\section{HSQC and HMQC: evolution in $t_1$}

The heteronuclear multiple-quantum (HMQC) and single-quantum (HSQC) coherence experiments convert proton polarization into a coherence that involves a carbon spin, let it evolve for a time $t_1$, and return it to the proton for detection during $t_2$. They differ in the state of the proton during $t_1$, and this decides whether proton--proton couplings appear in the indirect frequency dimension $F_1$. We derive both signals twice, first with product operators and then from the phases and populations of individual levels.

\subsection{Spin system, sequences and result}

A $^{13}$C spin $S$ is coupled with constant $J$ to a proton $I$. This proton is coupled with constant $J_H$ to $n$ equivalent protons $K_1,\dots,K_n$ on a neighbouring $^{12}$C atom. All spins are $1/2$, and $K_z=\sum_k K_{kz}$. The $S$--$K$ coupling is set to zero, and the other couplings are taken to be weak, meaning that their $zz$ parts are kept. In the doubly rotating frame and in angular-frequency units,
\begin{equation}
\begin{aligned}
H&=\Omega_I I_z+\Omega_K K_z+\Omega_S S_z+H_J+H_H,\\
H_J&=2\pi J\,I_zS_z,\qquad H_H=2\pi J_H\,I_zK_z ,
\end{aligned}
\label{eq:ham}
\end{equation}
where the $\Omega$ are resonance offsets and $J$ and $J_H$ are in hertz. The density operator evolves as $\rho\to e^{-iHt}\rho\,e^{iHt}$. A pulse of angle $\phi$ about $x$ acts on $I$ as $e^{-i\phi I_x}$, so that $(\pi/2)_x$ turns $I_z$ into $-I_y$ and $I_y$ into $I_z$. Pulses are instantaneous, and the superscript $H$ marks a pulse on all protons. Relaxation is omitted. During $t_2$ the carbon is decoupled, which we represent by dropping $H_J$.

Let $\mathcal T$ be the evolution period and $\mathcal E$ a spin echo of length $\Delta$ on both species:
\begin{equation}
\mathcal T=\Big[\tfrac{t_1}{2},\ \pi_x^H,\ \tfrac{t_1}{2}\Big],\qquad
\mathcal E=\Big[\tfrac{\Delta}{2},\ \pi_x^{H,S},\ \tfrac{\Delta}{2}\Big].
\end{equation}
Read from left to right, the sequences are
\begin{align}
\text{HMQC:}\quad&(\tfrac{\pi}{2})_y^H,\ \Delta,\ (\tfrac{\pi}{2})_{\pm x}^S,\ \mathcal T,\ (\tfrac{\pi}{2})_{-x}^S,\ \Delta,\ t_2,\\
\text{HSQC:}\quad&(\tfrac{\pi}{2})_y^H,\ \mathcal E,\ (\tfrac{\pi}{2})_x^H,\ \mathcal F,\ (\tfrac{\pi}{2})_{\pm x}^S,\ \mathcal T,\ (\tfrac{\pi}{2})_{-x}^{H,S},\ \mathcal E,\ t_2 .
\end{align}
Here $\mathcal F$ is an ideal filter that keeps the diagonal of $\rho$ in the Zeeman product basis and erases all other elements. Each sequence is run with both signs of the first carbon $\pi/2$ pulse, and half the difference of the two signals is recorded. This phase cycle cancels every term that contains no carbon operator when that pulse is applied.

To first order in the ratio of Zeeman to thermal energy, the equilibrium state is a multiple of the unit operator plus terms in $I_z$, $K_z$ and $S_z$. The $K_z$ term acquires no carbon operator before the alternated pulse and cancels. The $S_z$ term yields no transverse proton operator, since its coupling to $I$ is refocused in $\mathcal T$ and next acts after the last proton $\pi/2$ pulse. We therefore start from $\rho=I_z$ and define the signal as
\begin{equation}
s=\frac{\operatorname{Tr}(\rho I^+)}{\operatorname{Tr}(I_x^2)},\qquad I^+=I_x+iI_y ,
\label{eq:sig}
\end{equation}
so that $\rho=I_x$ gives $s=1$. The results to be derived are
\begin{align}
s_{\rm HMQC}&=\sin^2(\pi J\Delta)\cos(\Omega_St_1)\,
\cos^n[\pi J_H(t_1+2\Delta+t_2)]\,e^{i\Omega_It_2},
\label{eq:hmqc}\\
s_{\rm HSQC}&=\sin^2(\pi J\Delta)\cos(\Omega_St_1)\,
\cos^n(\pi J_H\Delta)\cos^n[\pi J_H(\Delta+t_2)]\,e^{i\Omega_It_2}.
\label{eq:hsqc}
\end{align}
For an isolated $IS$ pair ($n=0$) the two coincide, and the transfer is complete at $\Delta=1/(2J)$. For $n>0$ the proton--proton coupling modulates the HMQC signal in $t_1$ and leaves the $t_1$ dependence of the HSQC signal unchanged. We abbreviate
\begin{equation}
a=\pi J\Delta,\qquad \kappa=\pi J_H,\qquad b=\kappa\Delta,\qquad \theta=\Omega_St_1 .
\end{equation}

\subsection{First derivation: product operators}

The terms of Eq.~\eqref{eq:ham} commute, so their effects can be applied one after another. The angular-momentum commutators and $(2S_z)^2=1$ give, for a time $t$ under $H_J$,
\begin{equation}
\begin{aligned}
I_x&\to I_x\cos\pi Jt+2I_yS_z\sin\pi Jt,\\
2I_yS_z&\to 2I_yS_z\cos\pi Jt-I_x\sin\pi Jt .
\end{aligned}
\label{eq:rules}
\end{equation}
The same rules hold for each $I$--$K_k$ coupling, with $J_H$ and $K_{kz}$ in place of $J$ and $S_z$. The carbon offset acting for $t_1$ turns $S_y$ into $S_y\cos\theta-S_x\sin\theta$.

One consequence is needed for both sequences. Under the coupling to $K_k$ for a time $\tau$,
\begin{equation}
I_x\to I_x\cos\kappa\tau+2I_yK_{kz}\sin\kappa\tau .
\label{eq:anti}
\end{equation}
The coupling to another proton cannot remove the factor $K_{kz}$, and a product that contains it has zero trace with $I^+$. Each of the $n$ couplings therefore multiplies the observable part by $\cos\kappa\tau$. If the proton offset acts during $t_2$ and $H_H$ acts for a total time $\tau$, the operator $I_x$ gives the signal
\begin{equation}
\cos^n(\kappa\tau)\,e^{i\Omega_It_2}.
\label{eq:detect}
\end{equation}
Products that contain a carbon operator at the start of acquisition keep it under decoupling and give no signal.

\paragraph{HMQC.}
Let $\Pi_H$ be the propagator of the proton $\pi$ pulse and $R_{\pm x}$ those of the carbon $\pi/2$ pulses. Moving $\Pi_H$ to the start of the sequence reverses $I_z$ and $K_z$ in the intervals it passes. This changes the sign of the proton offsets and of $H_J$, but leaves $H_H$ as it is, because both of its factors are reversed. The proton offsets and $H_H$ commute with the carbon pulses and can be collected over the whole sequence. The proton offsets then cancel, as does $H_J$ between the two halves of $t_1$. The propagator from the first pulse to the start of acquisition is
\begin{equation}
\begin{aligned}
U={}&e^{-iH_H(t_1+2\Delta)}\,e^{-i(H_J+\Omega_SS_z)\Delta}\,R_{-x}\,e^{-i\theta S_z}\\
&\times R_{\pm x}\,e^{+i(H_J-\Omega_SS_z)\Delta}\,\Pi_H .
\end{aligned}
\label{eq:U}
\end{equation}
The first pulse produces $I_x$, which $\Pi_H$ leaves unchanged. The carbon offset in the two delays $\Delta$ does not affect the signal: in the first it commutes with this state, and in the last it commutes with the subsequent evolution and with $I^+$. The factor $e^{+iH_J\Delta}$ gives $I_x\cos a-2I_yS_z\sin a$, and the phase cycle removes the first term. For the upper sign, the second term continues as
\begin{equation}
\begin{aligned}
-2I_yS_z\sin a
&\xrightarrow{R_x}2I_yS_y\sin a\\
&\xrightarrow{\theta}2I_y(S_y\cos\theta-S_x\sin\theta)\sin a\\
&\xrightarrow{R_{-x}}-2I_y(S_z\cos\theta+S_x\sin\theta)\sin a .
\end{aligned}
\label{eq:mqpath}
\end{equation}
The lower sign negates these three expressions, so the half difference equals the result shown. The operator present during $t_1$ is
\begin{equation}
2I_yS_y=\tfrac12(I^+S^-+I^-S^+)-\tfrac12(I^+S^++I^-S^-),
\end{equation}
a sum of zero- and double-quantum coherence. It commutes with $H_J$, but its proton factor is transverse and it does not commute with $H_H$.

In the last delay $2I_yS_x$ keeps its carbon operator, while by Eq.~\eqref{eq:rules} the term in $2I_yS_z$ gives $I_x\sin^2a\cos\theta$. There remains the first factor of Eq.~\eqref{eq:U}, and $H_H$ goes on acting during acquisition. Equation~\eqref{eq:detect} with $\tau=t_1+2\Delta+t_2$ then gives Eq.~\eqref{eq:hmqc}.

\paragraph{HSQC.}
A $\pi$ pulse on both species, with propagator $\Pi_{HS}$, reverses all offsets and neither coupling. The two blocks thus have the propagators
\begin{equation}
U_{\mathcal E}=e^{-i(H_J+H_H)\Delta}\,\Pi_{HS},\qquad
U_{\mathcal T}=e^{-i(\Omega_SS_z+H_H)t_1}\,\Pi_H .
\end{equation}
For $n=1$ the first echo turns $I_x$ into
\begin{equation}
\begin{aligned}
&I_x\cos a\cos b+2I_yS_z\sin a\cos b\\
&\quad+2I_yK_z\cos a\sin b-4I_xS_zK_z\sin a\sin b .
\end{aligned}
\end{equation}
The pulse $(\pi/2)_x^H$ leaves $I_x$ transverse, turns $I_y$ into $I_z$ and turns $K_z$ into $-K_y$. The filter therefore erases the first, third and fourth terms. The fourth contains $S_z$ and would pass the phase cycle, so the filter is needed to keep transverse proton operators out of $t_1$. For general $n$, every term with a $K$ operator is erased in the same way, and each coupling contributes a factor $\cos b$ to the survivor:
\begin{equation}
\rho_{\mathcal F}=2I_zS_z\sin a\cos^nb .
\label{eq:zz}
\end{equation}
Leaving the scalar factor aside and taking the upper sign,
\begin{equation}
\begin{aligned}
2I_zS_z&\xrightarrow{R_x}-2I_zS_y
\xrightarrow{\mathcal T}2I_z(S_y\cos\theta-S_x\sin\theta)\\
&\xrightarrow{(\pi/2)_{-x}^{H,S}}-2I_y(S_z\cos\theta+S_x\sin\theta).
\end{aligned}
\end{equation}
The operator present during $t_1$ is now single-quantum carbon coherence, antiphase with respect to $I$. The coupling $H_H$ drops out of $\mathcal T$ because
\begin{equation}
[H_H,I_zS_x]=[H_H,I_zS_y]=0 .
\label{eq:comm}
\end{equation}
In the second echo $\Pi_{HS}$ leaves $2I_yS_z$ unchanged, and $H_J$ converts it as before. The coefficient of $I_x$ is $\sin^2a\cos^nb\cos\theta$. Since the proton became transverse again, $H_H$ acts for $\tau=\Delta+t_2$, and Eq.~\eqref{eq:detect} gives Eq.~\eqref{eq:hsqc}.

\subsection{Second derivation: phases and populations of levels}

Label a product state by the projections $m=\pm\frac12$ of $I$ and $\sigma=\pm\frac12$ of $S$, and by the configuration of the $K$ spins, whose total projection is $M$. Its energy is
\begin{equation}
E=\Omega_Im+\Omega_KM+\Omega_S\sigma+2\pi Jm\sigma+2\kappa mM .
\label{eq:levels}
\end{equation}
A matrix element $\rho_{uv}$ gains the factor $e^{-i(E_u-E_v)t}$ in a free interval. A $\pi_x$ pulse reverses the projections of the spins on which it acts, with a phase that cancels between ket and bra. In the basis $(+,-)$ a $(\pi/2)_x$ pulse on one spin has the matrix
\begin{equation}
r=\frac1{\sqrt2}\begin{pmatrix}1&-i\\-i&1\end{pmatrix},
\end{equation}
and $(\pi/2)_{-x}$ has the matrix $r^\dagger$. By Eq.~\eqref{eq:sig}, the signal is twice the element $\langle-,\sigma,M|\rho|+,\sigma,M\rangle$, averaged over $\sigma$ and over the $2^n$ configurations. Two sums will be used:
\begin{equation}
\big\langle e^{2iMx}\big\rangle_M=\frac1{2^n}\sum_{k=0}^n\binom nk e^{i(2k-n)x}=\cos^nx,
\qquad
\sum_\sigma\sigma e^{2ia\sigma}=i\sin a .
\label{eq:sums}
\end{equation}

Consider first the two carbon pulses and the period between them. A state spends half of $t_1$ with $m$ and half with $-m$, so the term $2\pi Jm\sigma$ contributes no net phase. The carbon amplitudes are then independent of the proton state and form the matrices
\begin{equation}
\begin{aligned}
W^+&=r^\dagger\begin{pmatrix}e^{-i\theta/2}&0\\0&e^{i\theta/2}\end{pmatrix}r
=\begin{pmatrix}\cos\frac\theta2&-\sin\frac\theta2\\ \sin\frac\theta2&\cos\frac\theta2\end{pmatrix},\\
W^-&=W^+(r^\dagger)^2=i\begin{pmatrix}-\sin\frac\theta2&\cos\frac\theta2\\ \cos\frac\theta2&\sin\frac\theta2\end{pmatrix}
\end{aligned}
\end{equation}
for the two signs of the first pulse. An element diagonal in $\sigma$ passes to one diagonal in $\sigma'$ with the weight $|W^\pm_{\sigma'\sigma}|^2=\frac12\pm2\sigma\sigma'\cos\theta$. The phase cycle replaces this by its half difference,
\begin{equation}
P_{\sigma'\sigma}=2\sigma\sigma'\cos\theta .
\label{eq:P}
\end{equation}
Elements that are off-diagonal in the carbon projection after these pulses remain so and are not detected.

\paragraph{HMQC.}
After the first pulse, the elements between $m=+\frac12$ and $m=-\frac12$ that are diagonal in the other spins all equal $\frac12$. The element detected with projection $M$ has ket $m=-\frac12$ and bra $m=+\frac12$. Before the $\pi$ pulse it had these labels interchanged and the projection $-M$. It spends a time $\Delta+t_1/2$ in each form, so the proton terms of Eq.~\eqref{eq:levels} give
\begin{equation}
e^{-i(\Omega_I-2\kappa M)(\Delta+t_1/2)}\,e^{+i(\Omega_I+2\kappa M)(\Delta+t_1/2)}
=e^{2i\kappa M(t_1+2\Delta)} .
\end{equation}
The heteronuclear coupling gives $e^{-2ia\sigma}$ in the first delay and $e^{+2ia\sigma'}$ in the second. Averaging over the initial carbon state and summing over the final one, we find
\begin{equation}
\frac12\sum_{\sigma,\sigma'}P_{\sigma'\sigma}\,e^{2ia(\sigma'-\sigma)}
=(i\sin a)(-i\sin a)\cos\theta=\sin^2a\cos\theta .
\end{equation}
Acquisition adds the factor $e^{i(\Omega_I+2\kappa M)t_2}$, so that
\begin{equation}
s_{\rm HMQC}=\sin^2a\cos\theta\;e^{i\Omega_It_2}\,\big\langle e^{2i\kappa M(t_1+2\Delta+t_2)}\big\rangle_M .
\label{eq:Msum}
\end{equation}
With Eq.~\eqref{eq:sums} this is Eq.~\eqref{eq:hmqc}.

\paragraph{HSQC.}
In an echo $\mathcal E$ the pulse interchanges the proton labels and reverses both $\sigma$ and $M$. The offset phases of the two halves cancel and the coupling phases add. The element that ends with ket $m=-\frac12$ and bra $m=+\frac12$ gains $e^{i\chi}$, where $\chi=2a\sigma+2bM$ is formed from the final projections. The first echo and the following pulse thus give the proton block
\begin{equation}
r\,\frac12\begin{pmatrix}0&e^{-i\chi}\\e^{i\chi}&0\end{pmatrix}r^\dagger
=\frac12\begin{pmatrix}\sin\chi&\cos\chi\\\cos\chi&-\sin\chi\end{pmatrix},
\end{equation}
whose diagonal elements are $m\sin\chi$. The same pulse takes each $K$ configuration to every configuration with probability $2^{-n}$. The population deviations kept by the filter are therefore independent of the final $M$:
\begin{equation}
p(m,\sigma)=m\,\big\langle\sin(2a\sigma+2bM)\big\rangle_M=2m\sigma\sin a\cos^nb .
\end{equation}
The carbon pulse creates elements whose ket and bra share the same $m$ and the same $K$ configuration. The energy $2\kappa mM$ is common to both and cancels throughout $t_1$. The proton $\pi$ pulse reverses $m$, so after the second carbon $\pi/2$ pulse the populations are
\begin{equation}
p'(m,\sigma')=\sum_\sigma P_{\sigma'\sigma}\,p(-m,\sigma)=-2m\sigma'C,
\qquad C=\sin a\cos^nb\cos\theta .
\end{equation}
The proton pulse $r^\dagger$ converts them into the element $\langle+,\sigma',M|\rho|-,\sigma',M\rangle=i\sigma'C$; it does not affect the $K$ spins, whose populations are uniform. The second echo turns this into the detected element $-i\sigma Ce^{i\chi}$, with $\sigma=-\sigma'$. Including acquisition,
\begin{equation}
s_{\rm HSQC}=C\,\Big(-i\sum_\sigma\sigma e^{2ia\sigma}\Big)\,
\big\langle e^{2i\kappa M(\Delta+t_2)}\big\rangle_M\,e^{i\Omega_It_2}.
\end{equation}
The first bracket equals $\sin a$ and the average equals $\cos^n\kappa(\Delta+t_2)$, which gives Eq.~\eqref{eq:hsqc}.

\subsection{Line shapes in $F_1$}

To give the lines a width, multiply both signals by an assumed decay $e^{-\lambda t_1}$ and take the cosine transform in $t_1$, with frequency variable $\omega_1$. Since
\begin{equation}
2\cos\Omega_St_1\cos\omega_1t_1=\cos(\omega_1-\Omega_S)t_1+\cos(\omega_1+\Omega_S)t_1 ,
\end{equation}
the spectrum consists of a pattern centred at $\Omega_S$ and its mirror image at $-\Omega_S$. We describe the first, put $\nu=\omega_1-\Omega_S$, drop common factors, and define the absorption and dispersion shapes
\begin{equation}
A(\nu)=\frac{\lambda}{\lambda^2+\nu^2},\qquad D(\nu)=\frac{\nu}{\lambda^2+\nu^2}.
\end{equation}
The HSQC pattern is the single line $A(\nu)$ for every $n$. For HMQC with $n=1$, write
\begin{equation}
\cos\kappa(t_1+2\Delta+t_2)=\cos\kappa t_1\cos\kappa(t_2+2\Delta)-\sin\kappa t_1\sin\kappa(t_2+2\Delta).
\end{equation}
The two functions of $t_1$ transform as
\begin{align}
\int_0^\infty e^{-\lambda t_1}\cos\kappa t_1\cos\nu t_1\,dt_1&=\tfrac12[A(\nu+\kappa)+A(\nu-\kappa)],\\
\int_0^\infty e^{-\lambda t_1}\sin\kappa t_1\cos\nu t_1\,dt_1&=\tfrac12[D(\nu+\kappa)-D(\nu-\kappa)].
\end{align}
The factor $\cos\pi J_Ht_1$ thus produces an in-phase absorptive doublet with splitting $J_H$ in hertz. Its partner $\sin\pi J_Ht_1$ produces an antiphase dispersive doublet at the same positions. The partner comes from the antiphase operator in Eq.~\eqref{eq:anti}, which further evolution under $H_H$ makes observable. For general $n$, Eq.~\eqref{eq:Msum} gives $n+1$ components with binomial weights, displaced by $MJ_H$ in hertz and spanning $nJ_H$.

\subsection{Dependence on the gyromagnetic ratios}

Let the excited and detected nuclei have positive gyromagnetic ratios $\gamma_e$ and $\gamma_d$. In a field $B_0$ at temperature $T$, the excited spin has the mean projection $\frac12\tanh(\hbar\gamma_eB_0/2k_BT)$, which to first order is $\hbar\gamma_eB_0/4k_BT$. If a sequence transfers this with coefficient $s$ to each of $N$ detected spins, the precessing magnetic moment is
\begin{equation}
\mu=\frac{N\hbar^2\gamma_e\gamma_dB_0}{4k_BT}\,|s| .
\end{equation}
Let the coil produce a uniform transverse field $\beta$ per unit current over the sample. By reciprocity the moment sends a flux of amplitude $\beta\mu$ through it, and by Faraday's law the voltage amplitude is $\omega_d\beta\mu$, with $\omega_d=\gamma_dB_0$.

Take the noise to be the Johnson--Nyquist noise of the coil resistance $R_c$ at temperature $T_c$, with root-mean-square voltage $\sqrt{4k_BT_cR_c\,\delta f}$ in a bandwidth $\delta f$. For a coil of inductance $L$ and quality factor $Q$, $R_c=\omega_dL/Q$, and the ratio of signal to noise is
\begin{equation}
\mathrm{SNR}=\frac{N\hbar^2\beta|s|}{8k_BT}\sqrt{\frac{Q}{k_BT_cL\,\delta f}}\;\gamma_e\,\gamma_d^{3/2}B_0^{3/2}.
\label{eq:snr}
\end{equation}
The law $\gamma_e\gamma_d^{3/2}$ follows when $Q$ and the other factors are held fixed. If instead $R_c\propto\omega_d^{\,q}$, the exponent of $\gamma_d$ is $2-q/2$, which is $7/4$ for $q=1/2$. HSQC and HMQC both excite and detect protons, so they share this prefactor and differ through $s$.

\subsection{A model ethoxy group}

Consider a model of the group O--CH$_2$--CH$_3$, as in the oxide precursor tetraethoxysilane, with one $^{13}$C and no couplings to nuclei outside the group. We assume $J=140$~Hz at both carbons, $J_H=7$~Hz, a ratio $\gamma_{\rm H}/\gamma_{\rm C}=4$ and a $^{13}$C fraction of 0.01 to represent natural abundance. All numbers below belong to this model. Protons on unlabelled carbons outnumber those on labelled ones by 99 to one and are cancelled by the phase cycle.

Couplings within a set of equivalent protons commute with the Hamiltonian, the pulses and the total spin of the set, and can be dropped. A further proton on the labelled carbon does not change the signal of $I$: its coupling to $S$ is refocused in $t_1$, and outside $t_1$ the terms that lead to signal contain $S$ and $K$ through $S_z$ and $K_{kz}$, which commute with its couplings. Equations~\eqref{eq:hmqc} and \eqref{eq:hsqc} therefore hold per attached proton, with $n=3$ for the methylene carbon and $n=2$ for the methyl carbon.

We choose $\Delta=1/(2J)=3.57$~ms. The table gives the span of the HMQC multiplet in $F_1$ and the factors that multiply $\cos\Omega_St_1$ at $t_2=0$ and $t_1=40$~ms, namely $\cos^n\kappa(t_1+2\Delta)$ for HMQC and $\cos^{2n}b$ for HSQC.
\begin{center}
\begin{tabular}{lcccc}
\hline
Carbon & $n$ & HMQC span (Hz) & HMQC factor & HSQC factor\\
\hline
CH$_2$ & 3 & 21 & 0.132 & 0.982\\
CH$_3$ & 2 & 14 & 0.259 & 0.988\\
\hline
\end{tabular}
\end{center}
The HSQC factor is the same at every $t_1$. The HMQC factor at $t_2=0$ first vanishes at $t_1=1/(2J_H)-2\Delta=64.3$~ms. By Eq.~\eqref{eq:snr}, at equal $N$, $|s|$ and coil parameters, exciting and detecting protons gains a factor of 32 over exciting and detecting carbon, and a factor of 8 over exciting protons and detecting carbon.

Both HMQC curves in the figure fall to zero at the same time, $t_1=64.3$~ms, while the two HSQC lines stay nearly on top of each other just below one. The curves are the factors of the table as functions of $t_1$, at $t_2=0$ with $J_H=7$~Hz and $\Delta=3.57$~ms and without relaxation. Beyond the zero the HMQC factor returns to $(-1)^n$ at $t_1=1/J_H-2\Delta=136$~ms, so the methylene signal comes back inverted and the methyl signal with its original sign.

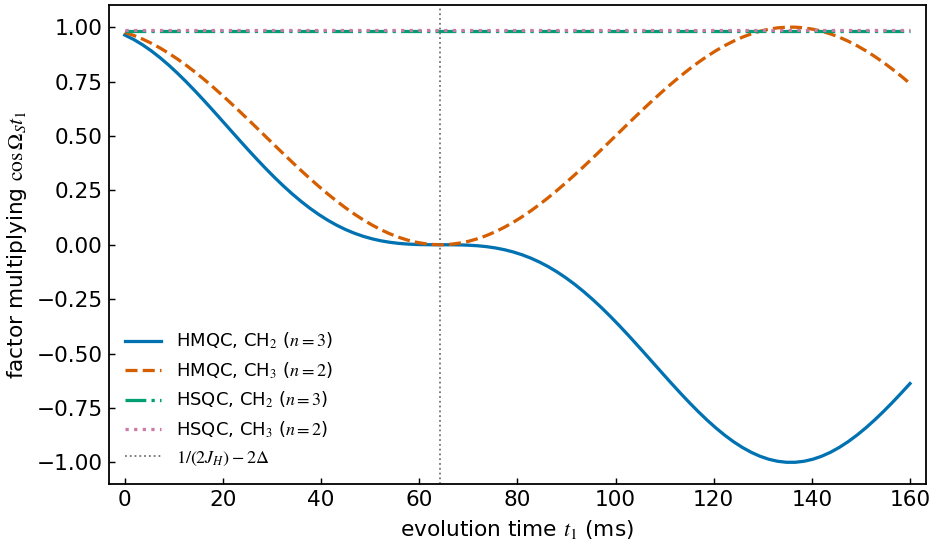

\subsection{What each route assumes}

Both routes use the Hamiltonian of Eq.~\eqref{eq:ham}, with weak coupling and no $S$--$K$ coupling. Both take instantaneous pulses of the stated angles, ideal decoupling, the two-step phase cycle, the ideal filter in HSQC, first-order equilibrium polarization and no relaxation. Both need the proton $\pi$ pulse to invert $I$ and $K$ together, since this is why $H_H$ survives the echo in HMQC. Neither expands in $J\Delta$ or $J_H\Delta$.

The product-operator route uses weak coupling as the statement that the terms of $H$ commute, which permits the factorization in Eq.~\eqref{eq:U}. It uses spin $1/2$ to close the evolution on pairs of operators in Eq.~\eqref{eq:rules}, and the orthogonality of product operators under the trace to discard unobservable terms. It needs no energy levels. The absence of $J_H$ from the HSQC evolution period appears as the vanishing commutators of Eq.~\eqref{eq:comm}.

The level route uses weak coupling as the statement that product states are eigenstates, so that $m$, $\sigma$ and $M$ are constant between pulses. It takes equal initial weights for the carbon states and for the $K$ configurations, and it uses spin $1/2$ in the pulse matrix $r$ and the binomial weights. It needs no commutation rules. The difference between the experiments appears in the energy $2\kappa mM$: during $t_1$ it differs between ket and bra in HMQC and is common to them in HSQC.

The line shapes add the premise of an exponential decay in $t_1$. The sensitivity law adds, for either route, inductive detection and thermal coil noise at a fixed quality factor.